# Steady surface composition of a polished phase-change alloy

A polished alloy whose elements have different removal coefficients develops a surface composition different from that of its bulk. The derivation below finds this composition and the removal flux that goes with it, shows that the surface reaches this state from any starting composition, and evaluates the result for a model of a germanium-rich GeSbTe film in a neutral slurry.

## 1. Quantities and premises

The alloy contains elements $i=1,\dots,m$ with bulk atomic fractions $x_i>0$ and $\sum_i x_i=1$. Its bulk atomic density, all elements together, is $n$ (atoms per volume).

The atoms that slurry and pad can remove form an **exchange layer** at the surface. It holds $N_s$ atoms per area, of which a fraction $\theta_i$ belongs to element $i$, so that

$$\sum_i\theta_i=1. \tag{1}$$

"Surface fraction" means $\theta_i$, an atomic fraction within this layer. The premises are:

1. **First-order removal.** Element $i$ leaves with the flux
$$J_i=k_i\theta_i,\qquad k_i>0, \tag{2}$$
in atoms per area and time. The coefficient $k_i$ is constant in time and independent of the surface composition. Slurry chemistry, pressure and sliding speed enter the model through the $k_i$.
2. **Constant inventory.** $N_s$ is constant. The lower boundary of the layer moves down as atoms leave at the top, and the layer takes in as many atoms as it loses.
3. **Unaltered supply.** The material just below the layer has the bulk composition. No element diffuses or is leached across the lower boundary.
4. **No return.** Removed atoms are not redeposited.
5. **Lateral uniformity.** The film is homogeneous, and all quantities are averages over the same polished area.

By (2), $k_i$ is the flux that a layer made entirely of element $i$ would give. It therefore has the unit of a flux. If a removal frequency per atom, $\kappa_i$, is preferred, then $J_i=N_s\kappa_i\theta_i$, and the conversion is $k_i=N_s\kappa_i$.

## 2. Balance of the exchange layer

The total removal flux is

$$J=\sum_j J_j=\sum_j k_j\theta_j. \tag{3}$$

By premise 2, atoms enter from below with the same total flux $J$. By premise 3, a fraction $x_i$ of them belongs to element $i$. The layer holds $N_s\theta_i$ atoms of this element per area, so gain minus loss gives

$$N_s\frac{d\theta_i}{dt}=x_iJ-k_i\theta_i. \tag{4}$$

Summing (4) over all elements gives $J-J=0$ on the right. The balance thus preserves the normalisation (1). It also keeps the fractions non-negative: where $\theta_i$ reaches zero, its rate of change is $x_iJ/N_s$. This is positive, because some other fraction is then positive and makes $J>0$.

The same supply flux sets the removal speed. The lower boundary takes up $n$ atoms per unit volume that it passes, so it recedes at

$$v=\frac{J}{n}. \tag{5}$$

In the steady state the layer has constant composition and thickness, and the outer surface recedes at this speed too.

## 3. The steady state

Setting the time derivative in (4) to zero gives

$$k_i\theta_i^{\mathrm{ss}}=x_iJ_{\mathrm{ss}}. \tag{6}$$

Each element leaves in proportion to its bulk fraction: in the steady state the removed material has the bulk composition, whatever the values of the $k_i$. Since every $k_i$ is positive, (6) can be divided by it:

$$\theta_i^{\mathrm{ss}}=J_{\mathrm{ss}}\frac{x_i}{k_i}. \tag{7}$$

One unknown is left, $J_{\mathrm{ss}}$. Summing (7) over the elements and using (1) gives

$$1=J_{\mathrm{ss}}\sum_j\frac{x_j}{k_j}.$$

Hence

$$\boxed{J_{\mathrm{ss}}=\frac{1}{\sum_j x_j/k_j},\qquad
\theta_i^{\mathrm{ss}}=\frac{x_i/k_i}{\sum_j x_j/k_j}} \tag{8}$$

All terms are positive, so the fractions lie between zero and one. Each step fixed its unknown uniquely, so there is one steady state.

With frequencies $\kappa_i$ in place of $k_i$, the factor $N_s$ cancels from the surface fractions, and the flux becomes $J_{\mathrm{ss}}=N_s/\sum_j(x_j/\kappa_j)$.

## 4. What the result says about polishing

### Enrichment and depletion

Dividing (7) by $x_i$ gives the enrichment factor

$$\frac{\theta_i^{\mathrm{ss}}}{x_i}=\frac{J_{\mathrm{ss}}}{k_i}. \tag{9}$$

An element is enriched at the surface if $k_i<J_{\mathrm{ss}}$ and depleted if $k_i>J_{\mathrm{ss}}$. The slow element accumulates until its larger surface fraction compensates for its smaller coefficient.

Equation (9) can also be read backwards. If $x_i$, $\theta_i^{\mathrm{ss}}$ and $J_{\mathrm{ss}}$ are known, the coefficient follows as $k_i=x_iJ_{\mathrm{ss}}/\theta_i^{\mathrm{ss}}$. Without the flux, the compositions still give the ratios

$$\frac{k_i}{k_j}=\frac{x_i\,\theta_j^{\mathrm{ss}}}{x_j\,\theta_i^{\mathrm{ss}}}.$$

### The flux is a harmonic mean

The steady flux in (8) is the harmonic mean of the $k_i$ with the bulk fractions as weights. A surface that still has the bulk composition, $\theta_i=x_i$, instead gives the arithmetic mean

$$J_0=\sum_i x_ik_i. \tag{10}$$

To compare the two, form their ratio:

$$\frac{J_0}{J_{\mathrm{ss}}}=\sum_{i}\sum_j x_ix_j\frac{k_i}{k_j}.$$

The terms with $i=j$ contribute $\sum_i x_i^2$. The terms $(i,j)$ and $(j,i)$ together contribute $x_ix_j(k_i/k_j+k_j/k_i)$, and

$$\frac{k_i}{k_j}+\frac{k_j}{k_i}=2+\frac{(k_i-k_j)^2}{k_ik_j}.$$

The parts without the squared difference add up to $(\sum_i x_i)^2=1$. Therefore

$$\frac{J_0}{J_{\mathrm{ss}}}=1+\sum_{i<j}x_ix_j\frac{(k_i-k_j)^2}{k_ik_j}\ \ge 1. \tag{11}$$

Equality requires all $k_i$ to be equal. With unequal coefficients, a surface of bulk composition starts with a larger flux than it has in the steady state. Inserting bulk fractions into the removal law (2) would thus overestimate the steady removal rate by the factor (11).

### Which coefficient controls the rate

Let a slurry change multiply one coefficient, $k_i$, by a factor $f>0$ and leave the others unchanged. The sum in (8) loses $x_i/k_i$ and gains $x_i/(fk_i)$. By (7), $x_i/k_i=\theta_i^{\mathrm{ss}}/J_{\mathrm{ss}}$, where the fraction and flux are those before the change. The new flux $J'_{\mathrm{ss}}$ then obeys

$$\frac{J'_{\mathrm{ss}}}{J_{\mathrm{ss}}}=\frac{1}{1-\theta_i^{\mathrm{ss}}+\theta_i^{\mathrm{ss}}/f}. \tag{12}$$

Differentiating (12) at $f=1$ gives

$$\frac{\partial\ln J_{\mathrm{ss}}}{\partial\ln k_i}=\theta_i^{\mathrm{ss}}. \tag{13}$$

The relative sensitivity of the removal rate to one coefficient equals the surface fraction of that element. The element that occupies the largest part of the surface has the greatest leverage. For $f\to\infty$, (12) tends to $1/(1-\theta_i^{\mathrm{ss}})$, which bounds the gain available from accelerating this one element.

## 5. The surface reaches the steady state

### Stability

Let $u_i=\theta_i-\theta_i^{\mathrm{ss}}$ be the deviation from the steady composition. Both sets of fractions sum to one, so $\sum_iu_i=0$. Subtracting the steady balance (6) from (4) gives

$$N_s\frac{du_i}{dt}=x_i\sum_jk_ju_j-k_iu_i. \tag{14}$$

A suitable measure of the distance from the steady state is

$$E=\frac12\sum_i\frac{k_i}{x_i}u_i^2,$$

which is positive unless all $u_i$ vanish. Its time derivative follows from (14):

$$N_s\frac{dE}{dt}=\Big(\sum_ik_iu_i\Big)^2-\sum_i\frac{k_i^2u_i^2}{x_i}.$$

Define $r_i=k_iu_i/x_i$ and its weighted mean $\bar r=\sum_ix_ir_i=\sum_ik_iu_i$. The right side is then $\bar r^2-\sum_ix_ir_i^2$, the negative of a variance:

$$N_s\frac{dE}{dt}=-\sum_ix_i(r_i-\bar r)^2\le 0. \tag{15}$$

The right side vanishes if all $r_i$ have the same value $c$. In that case $u_i=c\,x_i/k_i$, and $\sum_iu_i=0$ forces $c=0$. Away from the steady state, $E$ therefore decreases strictly.

The decrease also carries $E$ to zero. On the space $\sum_iu_i=0$, both $E$ and the variance in (15) are positive definite quadratic forms. Their ratio, variance over $E$, has a positive minimum $q$ on the unit sphere of this space and, being independent of the length of $u$, has the same minimum everywhere except at the origin. Thus $dE/dt\le-(q/N_s)E$, and $E$ decays at least as fast as $e^{-qt/N_s}$. Every starting composition leads to (8).

### Relaxation time

For distinct $k_i$, try a decaying mode $u_i=a_ie^{-st/N_s}$, where $s$ has the unit of a flux. With $A=\sum_jk_ja_j$, (14) becomes

$$(k_i-s)a_i=x_iA.$$

If $A$ were zero, at most one $a_i$ could differ from zero, and $\sum_ia_i=0$ would make that one vanish too. Hence $A\ne0$, and $s$ differs from every $k_i$. Dividing by $k_i-s$ and summing gives the condition

$$\sum_i\frac{x_i}{k_i-s}=0. \tag{16}$$

Conversely, a solution of (16) is consistent with the definition of $A$, because

$$\sum_i\frac{k_ix_i}{k_i-s}=\sum_ix_i+s\sum_i\frac{x_i}{k_i-s}=1.$$

For three elements, multiplying (16) by all three denominators gives

$$s^2-bs+c=0, \tag{17}$$

with

$$b=x_1(k_2+k_3)+x_2(k_1+k_3)+x_3(k_1+k_2),$$

$$c=x_1k_2k_3+x_2k_1k_3+x_3k_1k_2=\frac{k_1k_2k_3}{J_{\mathrm{ss}}}.$$

Between two neighbouring coefficients, the left side of (16) rises continuously from $-\infty$ to $+\infty$. Each of the two gaps thus contains one root, and both roots are real and positive. The smaller root sets the longest relaxation time:

$$\tau=\frac{N_s}{s_-},\qquad s_-=\frac{b-\sqrt{b^2-4c}}{2}. \tag{18}$$

### Material released during the transient

Let polishing begin at $t=0$ with the bulk composition at the surface. Integrating (4) from then to the steady state gives

$$\int_0^\infty(J_i-x_iJ)\,dt=N_s\big(x_i-\theta_i^{\mathrm{ss}}\big). \tag{19}$$

The left side is the amount of element $i$ removed per area beyond its bulk share. A positive value means that the element enters the slurry in excess during the transient. This excess is finite and equals the depletion of the exchange layer.

## 6. Illustration: a germanium-rich GeSbTe film

Consider a model film with the given atomic fractions 0.5 for Ge, 0.2 for Sb and 0.3 for Te. For the neutral slurry, the removal coefficients are assumed to be 6 × 10¹⁵ for Ge, 3 × 10¹⁵ for Sb and 2 × 10¹⁵ for Te, all in cm$^{-2}$ s$^{-1}$. The film's atomic density is assumed to be 3.5 × 10²² cm$^{-3}$, and the exchange layer is assumed to hold 10¹⁵ atoms per cm$^2$. The results belong to this model.

**Flux and speed.** Equation (8) gives

$$J_{\mathrm{ss}}=\left(\frac{x_{\mathrm{Ge}}}{k_{\mathrm{Ge}}}+\frac{x_{\mathrm{Sb}}}{k_{\mathrm{Sb}}}+\frac{x_{\mathrm{Te}}}{k_{\mathrm{Te}}}\right)^{-1},$$

which is 3.33 × 10¹⁵ cm$^{-2}$ s$^{-1}$. By (5), the film recedes at 0.952 nm/s.

**Composition.** The surface fractions follow from (8), and the element fluxes from (6):

| Element | Bulk fraction | Steady surface fraction | Steady flux (cm$^{-2}$ s$^{-1}$) |
|---|---|---|---|
| Ge | 0.5 | 0.278 | 1.67 × 10¹⁵ |
| Sb | 0.2 | 0.222 | 6.67 × 10¹⁴ |
| Te | 0.3 | 0.500 | 1.00 × 10¹⁵ |

The surface is depleted in Ge and enriched in Sb and Te, as (9) requires for $k_{\mathrm{Ge}}>J_{\mathrm{ss}}$ and $k_{\mathrm{Sb}},k_{\mathrm{Te}}<J_{\mathrm{ss}}$. Although Ge is the most abundant element in the bulk, Te is the most abundant at the polished surface. The three fluxes nevertheless stand in the ratio of the bulk fractions.

**Transient.** A surface that starts with the bulk composition has the initial flux 4.20 × 10¹⁵ cm$^{-2}$ s$^{-1}$, which is 1.26 times the steady value. Equation (18) gives the longest relaxation time as 0.396 s. By (19), the transient releases 2.22 × 10¹⁴ Ge atoms per cm$^2$ beyond the bulk share.

**Leverage.** According to (12), doubling the coefficient of Te alone multiplies the steady removal rate by 1.33. Doubling that of Ge alone multiplies it by 1.16. In this model, the removal rate thus gains more from doubling the coefficient of Te, the element that covers the largest part of the surface, than from doubling that of Ge, the main constituent of the film.

The relative steady flux $J'_{\mathrm{ss}}/J_{\mathrm{ss}}$ from (12) is plotted against the factor $f$ on the coefficient of one element, with the other two coefficients and the bulk composition held fixed; the surface fractions before the change are 0.278 for Ge, 0.222 for Sb and 0.500 for Te. The curve for Te responds most strongly, both when its removal is slowed and when it is accelerated. Even for Te the gain levels off, and the flux stays below 2 times its original value.

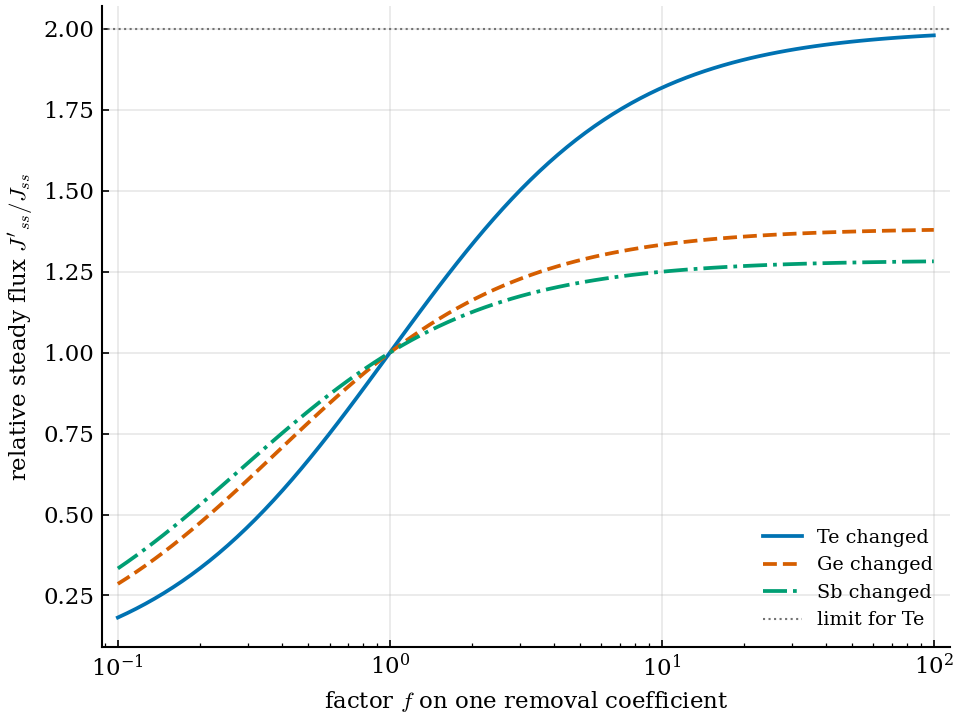

